Working notes: the Breit-Wigner line of a biased double barrier

Statement

An electron of energy E crosses two barriers with a well between them. Their separate transmission probabilities at the resonance energy Er are T1 and T2, both ≪ 1. I want to show that near Er

T(E) = Γ1 Γ2 / [(E − Er)² + (Γ1 + Γ2)²/4],  Γi = ħ v Ti/(2w),  (1)

where v is the electron's speed in the well and w is an effective well width, found below. I write Γ = Γ1 + Γ2. The peak is 4 T1 T2/(T1 + T2)², and the trapped probability decays with lifetime ħ/Γ.

Model and conventions

I take a model diode of the InGaAs/AlAs kind: emitter, barrier 1, well, barrier 2, collector. It has one band and one effective mass m in all layers, and the motion is along the growth axis x. The bias lowers the band edge in steps, so the potential is flat within each layer. With U the total drop and V0 the barrier height at zero bias, the band edges are

emitter: 0
barrier 1: V0 − U/4
well: −U/2
barrier 2: V0 − 3U/4
collector: −U

Energies count from the emitter edge, and the time factor is exp(−iEt/ħ). The wave numbers are kL in the emitter, k in the well and kR in the collector; the speeds are vL = ħkL/m, v = ħk/m and vR = ħkR/m. The decay constants in the barriers are κ1 and κ2, the barrier thicknesses b1 and b2, and the well thickness L. Both ψ and dψ/dx are continuous.

One barrier first. A wave in the well meets barrier i, behind which the wave number is q (q = kL for i = 1, q = kR for i = 2). With C = cosh κi bi and S = sinh κi bi, matching to an outgoing wave behind the barrier gives the reflection amplitude at the inner face:

ri = [(κi² + kq)S + iκi(k − q)C] / [−(κi² − kq)S + iκi(k + q)C].  (2)

The squared modulus of the denominator minus that of the numerator is 4kqκi²(C² − S²) = 4kqκi². Flux conservation then gives

Ti = 1 − |ri|² = 4kqκi² / [κi²(k + q)²C² + (κi² − kq)²S²].  (3)

This is symmetric in k and q, so Ti is the same from either side. For κi bi ≫ 1 it becomes

Ti → 16 kqκi² exp(−2κi bi) / [(κi² + k²)(κi² + q²)].

I call the common order of T1 and T2 ε. At fixed wave numbers exp(−2κi bi) is then also of order ε, and bi grows as ln(1/ε). Corrections of relative order ε ln(1/ε) are dropped throughout, and they vanish as ε → 0.

For κi² > kq the phase θi of ri follows from (2):

θi = atan[κi(k − q)/((κi² + kq) tanh κi bi)] + atan[κi(k + q)/((κi² − kq) tanh κi bi)] − π.  (4)

For a thick barrier tanh → 1. The two arctangents become atan(k/κi) − atan(q/κi) and atan(k/κi) + atan(q/κi), so

θi → 2 atan(k/κi) − π.  (5)

Route A: summing the reflections

I use flux-normalised amplitudes, for which the squared modulus of a transmission amplitude is the transmission probability. Let t1 lead from the emitter into the well and t2 from the well into the collector. A wave that has entered crosses the well once, collecting exp(ikL), and leaves through barrier 2. Or it makes n full round trips first, each of which multiplies it by r1 r2 exp(2ikL). The total amplitude is

t = t1 t2 exp(ikL) Σ [r1 r2 exp(2ikL)]ⁿ = t1 t2 exp(ikL) / [1 − r1 r2 exp(2ikL)],

with n running from 0 to ∞. The series converges because |r1 r2| < 1. With Ri = 1 − Ti and the round-trip phase φ = 2kL + θ1 + θ2 (here kL is the product of k and the well thickness L),

T = T1 T2 / |1 − √(R1R2) exp(iφ)|².  (6)

No approximation has entered (6) beyond the model.

The resonance energy Er is where φ is a multiple of 2π. I look at detunings E − Er of order Γ, which is of order ε. Two expansions are needed:

√(R1R2) = 1 − (T1 + T2)/2 + O(ε²)
φ = 2π × integer + φ′(Er)(E − Er) + O(ε²)

Together they give

1 − √(R1R2) exp(iφ) = (T1 + T2)/2 − iφ′(Er)(E − Er) + O(ε²).  (7)

The factor exp(−2κi bi) in Ti makes dTi/dE of order bi Ti. Over such a detuning each Ti therefore changes by O(ε² ln(1/ε)), so I keep its value at Er.

Now the slope. Since dk/dE = 1/(ħv), I can write

φ′ = 2w/(ħv),  w = L + (ħv/2) d(θ1 + θ2)/dE.

For θi I use (5) with dk/dE = m/(ħ²k) and dκi/dE = −m/(ħ²κi):

dθi/dE = 2(κi dk/dE − k dκi/dE)/(κi² + k²) = 2m/(ħ²kκi) = 2/(ħvκi).

Each barrier therefore adds its decay length to the well:

w = L + 1/κ1 + 1/κ2.  (8)

I put φ′ into (7) and take out the factor 2w/(ħv):

1 − √(R1R2) exp(iφ) ≈ −i (2w/ħv) [E − Er + i(ħv/2w)(T1 + T2)/2].

With Γi = ħvTi/(2w) the square bracket is E − Er + iΓ/2. Equation (6) becomes

T = (ħv/2w)² T1 T2 / [(E − Er)² + Γ²/4] = Γ1 Γ2 / [(E − Er)² + Γ²/4],

which is (1).

The lifetime comes from the same bracket. Let a short pulse arrive whose energy amplitude is flat across the line. The resonant part of the outgoing wave is proportional to

∫ dE exp(−iEt/ħ) / (E − Er + iΓ/2).

For t > 0 I close the contour in the lower half plane and obtain a result proportional to exp(−iEr t/ħ − Γt/2ħ). Its squared modulus falls as exp(−Γt/ħ), so the lifetime is ħ/Γ.

Route B: the outgoing state and its norm

This route sums no reflections. It starts from the Schrödinger equation over the whole structure, between the outer faces xL and xR:

ψ″ = (2m/ħ²)(V − E)ψ.

I define two solutions at energy E:

f is purely outgoing on the right: f(xR) = 1, f′(xR) = i kR
g is purely outgoing on the left: g(xL) = 1, g′(xL) = −i kL

(From here on kL is again the emitter wave number.) Their Wronskian W(E) = f g′ − f′ g does not depend on x.

Step 1, transmission from W. For incidence from the left the wave is τf. In the emitter it equals an incident wave of unit amplitude at xL plus a multiple of g. The Wronskian of τf with g is thus τW = −2i kL, and

T = (kR/kL)|τ|² = 4 kL kR/|W|².  (9)

Step 2, W near its zero. Suppose W has a simple zero at Ep = Er − iΓ/2. There the two solutions coincide up to a factor, g0 = c f0, where the index 0 marks energy Ep. This state is outgoing on both sides. Since g0(xL) = 1, c = 1/f0(xL).

I take f at energy E and g0 at energy Ep. The wave equation gives

d/dx (f g0′ − f′ g0) = (2m/ħ²)(E − Ep) f g0.

I integrate from xL to xR and insert the boundary values:

W(E) = −(2m/ħ²)(E − Ep) ∫ f g0 dx − i[kL(E) − kL(Ep)] f(xL) − i c [kR(E) − kR(Ep)].

To first order in E − Ep, with dkL/dE = m/(ħ²kL) and the same for kR,

W ≈ −(2m/ħ²) c (E − Ep) [∫ f0² dx + i f0(xL)²/(2kL) + i f0(xR)²/(2kR)].  (10)

Step 3, the bracket for weak leakage. In the well, with y measured from the inner face of barrier 2,

f0 = A[exp(iky) + r2 exp(−iky)] = 2A exp(iθ2/2) cos(ky − θ2/2) + O(εA).

Apart from one constant phase this is real. In a barrier f0 is a part decaying outward plus a part growing outward. The outgoing condition makes their ratio at the outer face (κ + iq)/(κ − iq), of modulus one. At the inner face the ratio is therefore of modulus exp(−2κb), of order ε. So f0 has a constant phase to leading order wherever it contributes to the integral, and

|∫ f0² dx| ≈ ∫ |f0|² dx ≡ N.

The flux through barrier 2 is vR|f0(xR)|² = vT2|A|², and through barrier 1 it is vL|f0(xL)|² = vT1|A|². The squared amplitudes at the outer faces are thus smaller than |A|² by a factor of order ε, and the two boundary terms in (10) drop out.

Step 4, widths as fluxes. The state f0 exp(−iEp t/ħ) loses probability at the rate Γ/ħ. The continuity equation, integrated from xL to xR, reads

ΓN/ħ = vL|f0(xL)|² + vR|f0(xR)|².

I name the two terms: Γ1 = ħvL|f0(xL)|²/N and Γ2 = ħvR|f0(xR)|²/N, so that Γ = Γ1 + Γ2. I put (10) into (9), with |c| = 1/|f0(xL)| and |f0(xR)| = 1:

T = ħ⁴ kL kR |f0(xL)|² |f0(xR)|² / (m² N² |E − Ep|²) = Γ1 Γ2/|E − Ep|².

Since |E − Ep|² = (E − Er)² + Γ²/4, this is the line shape in (1). The decay rate Γ/ħ gives the lifetime directly.

Step 5, the norm. To leading order |f0| in the well is 2|A| times a cosine, and in each barrier it is a decaying exponential. At the inner face of barrier i the logarithmic slope has magnitude κi, so the squared cosine there is k²/(k² + κi²). The integral of 4|A|² cos² over the well is 2|A|²L plus an end term 2|A|²κi/(k² + κi²) for each face. The tail in barrier i adds 2|A|²k²/[κi(k² + κi²)]. End term and tail sum to 2|A|²/κi, hence

N = 2|A|²(L + 1/κ1 + 1/κ2) = 2|A|²w,

with the same w as in (8). The fluxes of step 3 now give Γi = ħvTi|A|²/N = ħvTi/(2w). This completes (1).

What the peak says

At E = Er the line (1) gives 4Γ1Γ2/Γ² = 4T1T2/(T1 + T2)². Its distance from unity is

1 − 4T1T2/(T1 + T2)² = [(T1 − T2)/(T1 + T2)]²,

which vanishes only for T1 = T2. The equality concerns the transmissions at Er under bias, not the thicknesses. The area under the line is

∫ T dE = 2πΓ1Γ2/(Γ1 + Γ2).

Numbers for the model diode

Assumed parameters: effective mass 0.05 electron masses and barrier height V0 = 1.0 eV. Chosen conditions: well 5 nm, barriers 2.5 nm and 2.5 nm, band-edge drop U = 0.2 eV. The results belong to this model.

Er = 62.2 meV, from φ = 0 with (4)
T1 = 0.00649, T2 = 0.0161, from (3)
w = 6.91 nm, from (8)
Γ1 = 0.330 meV, Γ2 = 0.818 meV
lifetime ħ/Γ = 0.573 ps
peak 4T1T2/(T1 + T2)² = 0.820
area under the line = 1.48 meV

The barriers are equally thick, yet the bias makes T1 < T2 and holds the peak below unity.

To check the line I multiply the transfer matrices of the three inner layers and compute T(E) without the weak-leakage expansion:

E | layer matrices | line (1)
Er − Γ/2 | 0.408 | 0.410
Er | 0.818 | 0.820
Er + Γ/2 | 0.414 | 0.410

The two columns agree within 3 percent. A Newton step on W(E) = 0, started at Er, gives −2 Im Ep = 1.15 meV, against Γ = 1.15 meV from the formula.

The balance can be restored by thinning the emitter barrier. At the energy Er found above, T1 = T2 requires b1 = 2.08 nm. With that thickness the layer matrices give a maximum transmission of 1.000.

Thinning the emitter barrier raises the peak to unity and broadens the line. The figure shows T(E) from the layer matrices for b1 = 2.5 nm and b1 = 2.08 nm, with line (1) for the thicker barrier, where the two results nearly coincide. Held fixed are the effective mass of 0.05 electron masses, V0 = 1.0 eV, U = 0.2 eV, the 5 nm well and b2 = 2.5 nm.

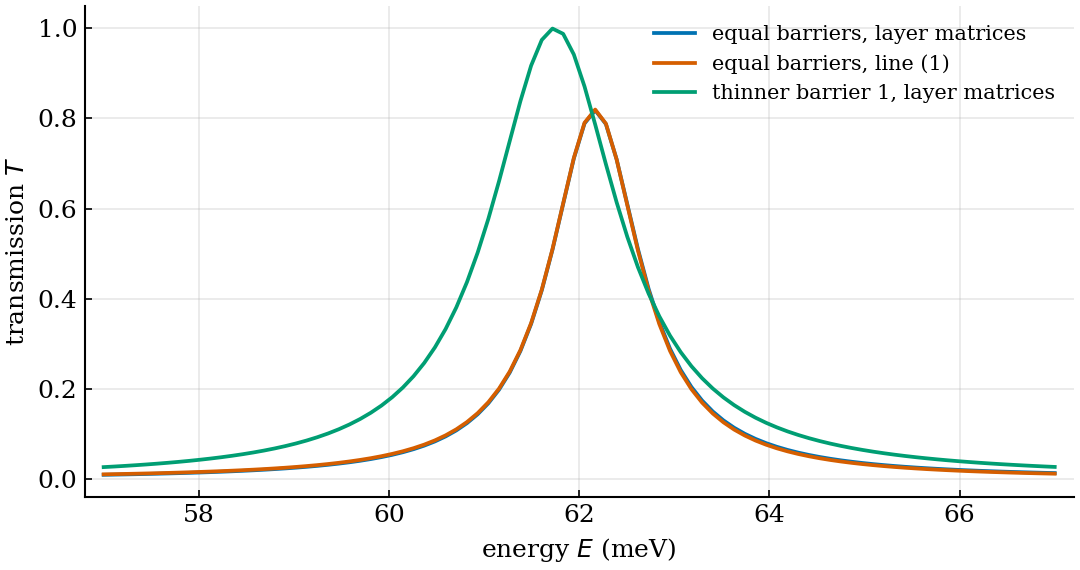

What each route assumes

Both routes assume:
- coherent motion of one electron in one dimension, with one mass and a real potential that is flat in each layer;
- T1, T2 ≪ 1 through thick barriers, and detunings of order Γ;
- Er well above the emitter edge on the scale of Γ, so that kL, and with it T1, is smooth across the line.

Route A further assumes:
- a flat well between the barriers, in which left- and right-moving waves can be told apart and followed;
- a round-trip phase that is linear in energy across the line. The effective width enters as the slope of this phase.

Route B further assumes:
- a simple zero of W near the real axis, far from other zeros on the scale of Γ, whose outgoing state tends to the bound state of the closed well as ε → 0;
- a nearly constant phase of that state, which step 3 derives from weak leakage. The effective width enters as a norm.

Equations (9) and (10) do not use the flatness of the well; steps 3 and 5 do, when they split the state into running waves and evaluate N. Route A obtains the widths from a phase slope and Route B from fluxes and a norm, and equation (8) is where the two meet.